Fowler–Nordheim leakage in a Mo tip array: the mass that went missing

SETTING
- Model Spindt array: Mo tips on a Mo base film, Mo gate film above, flat oxide between base and gate.
- Gate positive by U = 80 V. Oxide thickness t = 100 nm, oxide area S = 1 mm².
- Wanted: electron leakage from base to gate through the oxide.
- Work function of polycrystalline Mo: W = 4.39 eV (compiled value, Tran 2019).
- Assumed oxide electron affinity: χ = 0.9 eV. Assumed Schottky–Mott alignment: φ = W − χ = 3.49 eV.
- Assumed oxide tunnelling mass: mₒₓ = 0.4 m₀, with m₀ the free-electron mass.

CONVENTIONS AND PREMISES
- e > 0; F and J are magnitudes; x runs from the base into the oxide.
- Uncharged oxide and equal electrodes, so F = U/t = 0.800 V/nm.
- Emitter: free electrons of mass m₀, T = 0, filled band much deeper than the energy d defined below. No return current.
- Barrier: planar, triangular, no image force. WKB transmission D = exp(−G).
- Oxide mass is mₒₓ along x and m₀ parallel to the interface (assumed). With k∥ conserved, the transverse energy then cancels from the tunnelling problem.
- w = depth of the normal energy below the Fermi level.

Supply, used in both versions below. At depth w the filled transverse states obey ħ²k∥²/(2m₀) ≤ w, an area 2πm₀w/ħ² in k-space. With two spins:
J = 2e/(2π)³ · (1/ħ) ∫ (2πm₀w/ħ²) D(w) dw = e m₀/(2π²ħ³) ∫ w D(w) dw.

Near the Fermi level, linearise: G(w) ≈ G₀ + w/d. A deep band lets the upper limit go to ∞, and ∫ w exp(−w/d) dw = d². Hence
J = e m₀ d²/(2π²ħ³) · exp(−G₀).   (S)

ATTEMPT: WRONG, DO NOT USE
W1. κ(x) = √(2m₀(φ + w − eFx))/ħ.
W2. G₀ = 4√(2m₀) φ^(3/2)/(3eħF), d = eħF/(2√(2m₀φ)).
W3. Insert in (S):
J = (aF²/φ) exp(−bφ^(3/2)/F),
a = e³/(8πh) = 1.541 × 10⁻⁶ A eV V⁻²,
b = 4√(2m₀)/(3eħ) = 6.831 eV^(−3/2) V/nm.
W4. Wrong answer: J = 1.88 × 10⁻¹³ A/m², leakage JS = 1.88 × 10⁻¹⁹ A.

SYMPTOM
- The answer does not contain mₒₓ. Change the oxide mass and J stays put, although the electron tunnels through the oxide.
- Check at the Fermi level: integrating 2κ with the oxide mass gives G₀ = 35.2. The attempt has 55.7.

FAULTY LINE
W1. It puts the emitter's mass into the barrier. The error enters twice: through G₀ in the exponent, and through d² in the prefactor. The m₀ in (S) is correct, because it counts emitter states.

MENDED DERIVATION
1. Decay constant in the oxide:
κ(x) = √(2mₒₓ(φ + w − eFx))/ħ.

2. Integrate up to the turning point xₜ = (φ + w)/(eF):
G(w) = 2∫κ dx = 4√(2mₒₓ)(φ + w)^(3/2)/(3eħF).
At w = 0, xₜ = 4.36 nm, which is less than t, so the triangle is complete.

3. Differentiate at w = 0:
1/d = 2√(2mₒₓφ)/(eħF).
Here d = 0.0661 eV.

4. Insert in (S):
e m₀ d²/(2π²ħ³) = e m₀/(2π²ħ³) · e²ħ²F²/(8mₒₓφ) = (m₀/mₒₓ) · e³F²/(8πhφ).

5. Result:
J = (m₀/mₒₓ)(aF²/φ) exp(−√(mₒₓ/m₀) · bφ^(3/2)/F).

6. Fowler–Nordheim plot:
ln(J/F²) = const − √(mₒₓ/m₀) · bφ^(3/2) · (1/F), with J and F as numbers in fixed units.
This is a straight line in 1/F.

Check: mₒₓ = m₀ and φ = W give the elementary equation for emission into vacuum under the same barrier premises. 

SIZE OF THE ERROR
Mended answer for the model array: J = 3.61 × 10⁻⁴ A/m², leakage JS = 3.61 × 10⁻¹⁰ A.

Ratio, mended to wrong:
(m₀/mₒₓ) · exp[(1 − √(mₒₓ/m₀)) bφ^(3/2)/F]
- from the prefactor: 2.50
- from the exponent: 7.70 × 10⁸
- together: 1.92 × 10⁹

The attempt underestimates the leakage by this last factor.

The slip also spoils a barrier height read from the plot. Dividing the slope's magnitude by b alone, then taking the power 2/3, returns φ(mₒₓ/m₀)^(1/3) = 2.57 eV instead of 3.49 eV. Dividing by b√(mₒₓ/m₀) restores φ.

J/F² is plotted on a logarithmic scale against 1/F for both versions, with φ = 3.49 eV and, in the mended one, mₒₓ = 0.4 m₀. Both lines are straight, so straightness alone does not reveal the slip, but the attempt's line lies lower and falls 1.58 times as steeply. The vertical line marks the field of the model array.

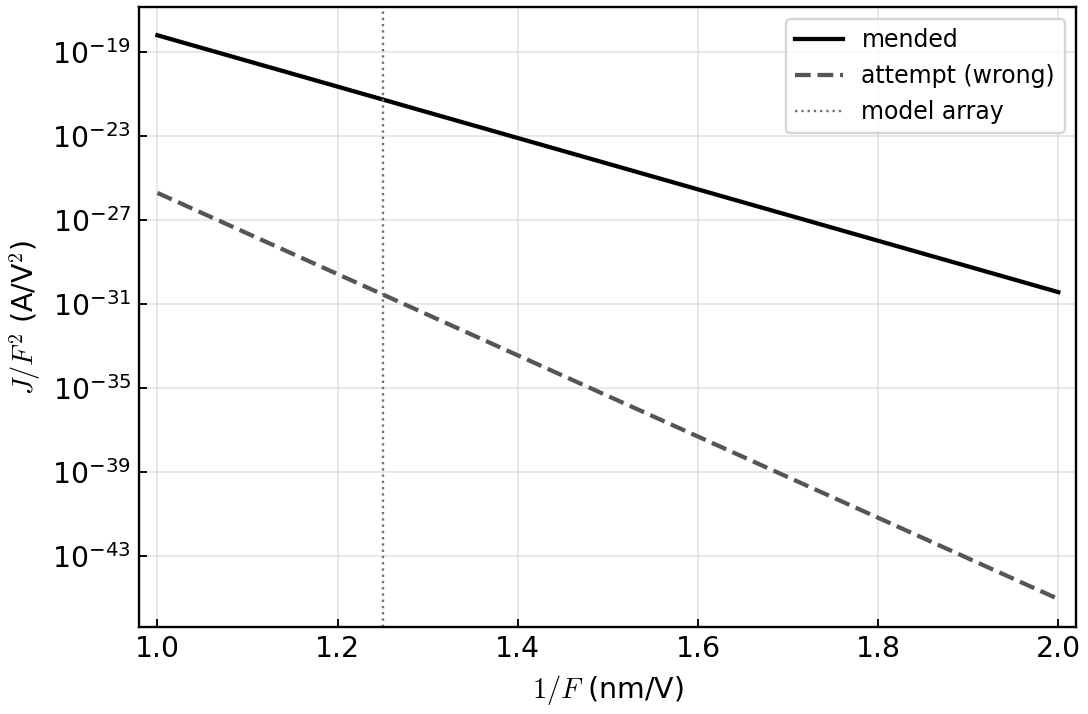

